# Thermopower from resonant impurity scattering: a Sn level in Bi2Te3

## Premises and conventions

I want the diffusion thermopower in the basal plane of Bi2Te3 when a Sn impurity puts a virtual bound state inside the valence band. I assume such a state, with centre $E_d$ and half-width $\Delta$.

- $E$ is the electron energy, $e>0$ is the elementary charge, and $q=-e$ is the charge that belongs to $E$. This holds in the valence band too, because I describe it by its electrons and not by its holes.
- $E_F$ denotes the chemical potential at temperature $T$.
- The thermopower is $S=\mathcal E^*/\partial_xT$ at zero current, where $\mathcal E^*=\mathcal E+\partial_xE_F/e$ is the electric field plus the chemical part of the driving force.
- Scattering is elastic, phonons stay in equilibrium, and each scattering mechanism has a relaxation time that depends on energy alone. The mechanisms act independently, so their rates add.
- The host band carries the current, its energies satisfy $E_{\mathbf k}=E_{-\mathbf k}$, and its edges lie many $k_BT$ from $E_F$.
- The threefold axis of the crystal makes the conductivity tensor diagonal, with equal entries in the basal plane, so I need one direction $x$.

## Step 1: current from the Boltzmann equation

I write the occupation as $f_0+f_1$, with $f_0$ the local Fermi function. Since $f_0$ depends on $(E-E_F)/k_BT$,

$$\partial_x f_0=\left(-\frac{\partial f_0}{\partial E}\right)\left[\partial_xE_F+\frac{E-E_F}{T}\,\partial_xT\right].$$

The force $-e\mathcal E$ contributes $-e\mathcal E\,v_x\,\partial f_0/\partial E$. In the steady state the sum of drift and force terms equals $-f_1/\tau$, so to first order

$$f_1=-\tau v_x\left(-\frac{\partial f_0}{\partial E}\right)\left[e\mathcal E^*+\frac{E-E_F}{T}\,\partial_xT\right].$$

I multiply by $-ev_x$ and sum over states. With $A(E)$ the sum of $v_x^2\,\delta(E-E_{\mathbf k})$ per volume, spin included, I define

$$\sigma(E)=e^2A(E)\tau(E),\qquad L_n=\int\left(-\frac{\partial f_0}{\partial E}\right)(E-E_F)^n\,\sigma(E)\,dE .$$

The current is then $j=L_0\mathcal E^*+(L_1/eT)\,\partial_xT$. Setting $j=0$ gives

$$S=-\frac{L_1}{eTL_0}=\frac{L_1}{qTL_0}.$$

## Step 2: the resonant scattering rate

The impurity scatters in one channel of definite parity, with phase shift

$$\cot\delta(E)=\frac{E_d-E}{\Delta}.$$

The amplitude in this channel is proportional to $e^{i\delta}\sin\delta$, so the probability of scattering from $\mathbf k$ to $\mathbf k'$ is proportional to $\sin^2\delta$.

Definite parity makes this probability even in $\mathbf k'$. The deviation $f_1(\mathbf k')$ is odd, because $v_x$ is odd. The scattering-in term therefore sums to zero, and the relaxation rate equals the scattering-out rate. For independent impurities I write it as

$$\frac1{\tau_{\rm imp}}=B(E)\sin^2\delta(E).$$

From $\sin^2\delta=1/(1+\cot^2\delta)$,

$$\sin^2\delta=\frac{\Delta^2}{(E-E_d)^2+\Delta^2}.$$

My last premise for this mechanism is that $A/B$ is constant over the thermal window. The energy dependence then comes from the resonance alone:

$$\sigma_{\rm imp}(E)=C\left[(E-E_d)^2+\Delta^2\right],\qquad C=\frac{e^2A}{B\Delta^2}.$$

The spectral resistivity $\rho_{\rm imp}(E)=1/\sigma_{\rm imp}(E)$ is proportional to $\sin^2\delta$, as required.

## Step 3: thermopower of the resonance alone

Let $x_F=E_F-E_d$ and $\varepsilon=E-E_F$. Then

$$\sigma_{\rm imp}=C\left[x_F^2+\Delta^2+2x_F\varepsilon+\varepsilon^2\right].$$

The band edges are many $k_BT$ away, so I extend the integrals to all $\varepsilon$. The weight $-\partial f_0/\partial E$ is even in $\varepsilon$, has unit area, and has second moment $\pi^2k_B^2T^2/3$. Odd moments vanish. Hence

$$L_0=C\left[x_F^2+\Delta^2+\frac{\pi^2k_B^2T^2}{3}\right],\qquad L_1=2Cx_F\,\frac{\pi^2k_B^2T^2}{3}.$$

Putting these into the result of Step 1,

$$S_{\rm imp}(T)=\frac{2\pi^2k_B^2T}{3q}\,\frac{E_F-E_d}{(E_F-E_d)^2+\Delta^2+\pi^2k_B^2T^2/3}.$$

When $\pi^2k_B^2T^2/3\ll(E_F-E_d)^2+\Delta^2$, this becomes

$$\boxed{S_{\rm imp}=\frac{2\pi^2k_B^2T}{3q}\,\frac{E_F-E_d}{(E_F-E_d)^2+\Delta^2}}$$

With $q=-e$, the sign is positive for $E_F<E_d$ and negative for $E_F>E_d$. At $E_F=E_d$ the resistivity is largest and this thermopower is zero. Differentiating with respect to $E_F-E_d$ puts the extrema at $E_F-E_d=\pm\Delta$, where

$$|S_{\rm imp}|_{\max}=\frac{\pi^2k_B^2T}{3e\Delta}.$$

## Step 4: adding other scattering

Now let further mechanisms act. I take every $\sigma_i(E)$ to vary slowly over a few $k_BT$, and I expand the total as $\sigma(E)\simeq\sigma(E_F)+\sigma'(E_F)\,\varepsilon$. The same moments give $L_0=\sigma(E_F)$ and $L_1=(\pi^2k_B^2T^2/3)\,\sigma'(E_F)$, which is the Mott formula:

$$S=\Lambda\left.\frac{d\ln\sigma}{dE}\right|_{E_F},\qquad \Lambda=\frac{\pi^2k_B^2T}{3q}.$$

For $\sigma_{\rm imp}$ it returns the boxed result, since $d\ln\sigma_{\rm imp}/dE=2(E-E_d)/[(E-E_d)^2+\Delta^2]$.

Rates add at each energy and all mechanisms share the same $A(E)$. Therefore $\rho(E)=1/\sigma(E)=\sum_i\rho_i(E)$, with $\rho_i=1/(e^2A\tau_i)$. Since $\ln\sigma=-\ln\rho$,

$$S=-\Lambda\frac{\rho'}{\rho}=\sum_i\frac{\rho_i}{\rho}\left(-\Lambda\frac{\rho_i'}{\rho_i}\right).$$

The bracket is the thermopower $S_i$ that mechanism $i$ would give alone. This is the Nordheim–Gorter rule:

$$\boxed{S=\frac{\sum_i\rho_iS_i}{\sum_i\rho_i}}$$

All quantities are taken at $E_F$. The weights are resistivities, so each $S_i$ counts in proportion to its mechanism's share of the total resistivity.

## Numerical illustration: a model Sn level in Bi2Te3

I set $T$ = 10 K. The model parameters are assumed:

- The half-width is $\Delta$ = 10 meV.
- The chemical potential lies 15 meV below $E_d$ and 60 meV below the valence-band edge.
- The other scattering has resistivity $\rho_h=r\rho_0$ with $r$ = 0.25, where $\rho_0$ is the impurity resistivity at $\sin^2\delta=1$.
- The other scattering alone gives $S_h$ = 5 × 10⁻⁶ V/K.

**Band premise.** The compiled band gap is 0.17 eV (Sudong Park 2016, temperature not stated), and I use it at the chosen $T$. The valence edge is then 69.6 thermal energies $k_BT$ above $E_F$, and the conduction edge is 267. I take the bottom of the valence band to be equally remote on the thermal scale, so one band suffices in the integrals.

**Resonance alone.** Here $E_F-E_d$ is negative and $q=-e$, so the thermopower is positive. The boxed formula gives $S_{\rm imp}$ = 2.26 × 10⁻⁵ V/K. The formula of Step 3 with the thermal term kept gives 2.24 × 10⁻⁵ V/K, which agrees within 2 percent.

**Weights.** At $E_F$ the resonance has $\sin^2\delta$ = 0.308, so $\rho_{\rm imp}=\rho_0\sin^2\delta$ makes up a fraction 0.552 of the total resistivity. The other scattering makes up 0.448.

**Combination.** The Nordheim–Gorter rule becomes

$$S=\frac{\sin^2\delta\;S_{\rm imp}+r\,S_h}{\sin^2\delta+r},$$

which gives $S$ = 1.47 × 10⁻⁵ V/K.

The thermopower of the resonance alone is compared with the combined value as $E_F-E_d$ varies, with $T$ = 10 K, $\Delta$ = 10 meV, $r$ = 0.25 and $S_h$ = 5 × 10⁻⁶ V/K held fixed. The other scattering lowers both extrema in magnitude and draws them closer to $E_d$. It also moves the change of sign to slightly above $E_d$, so the combined thermopower is still positive where the resonance alone gives zero.

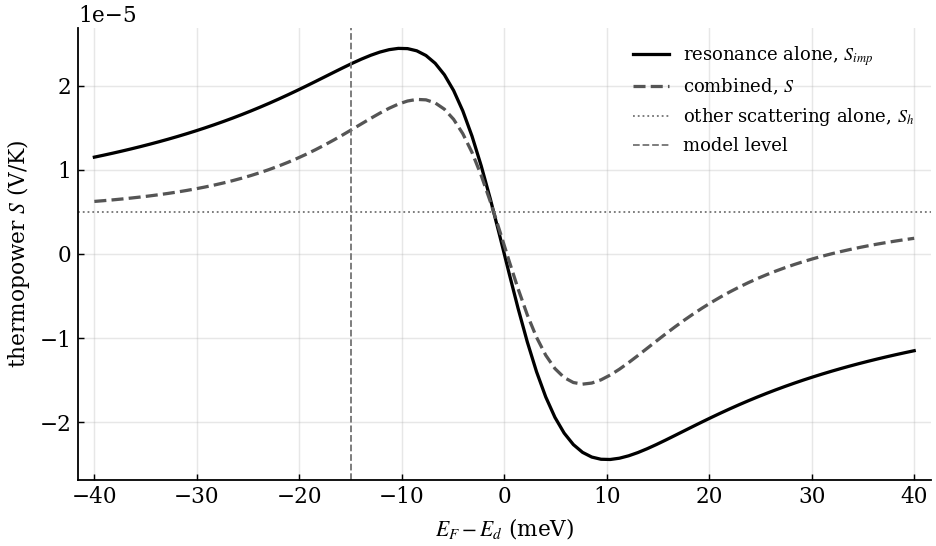

To check the low-temperature expansion, I give the other scattering the energy dependence $\rho_h(E)=r\rho_0\exp[-(S_h/\Lambda)(E-E_F)]$, which has the required $S_h$ in the Mott formula. Integrating $L_1$ and $L_0$ numerically with the summed resistivity yields 1.46 × 10⁻⁵ V/K, again within 2 percent of the rule.

For this model Sn level, the combined basal-plane thermopower is therefore **1.47 × 10⁻⁵ V/K**. It is positive and lies between the values of the two mechanisms.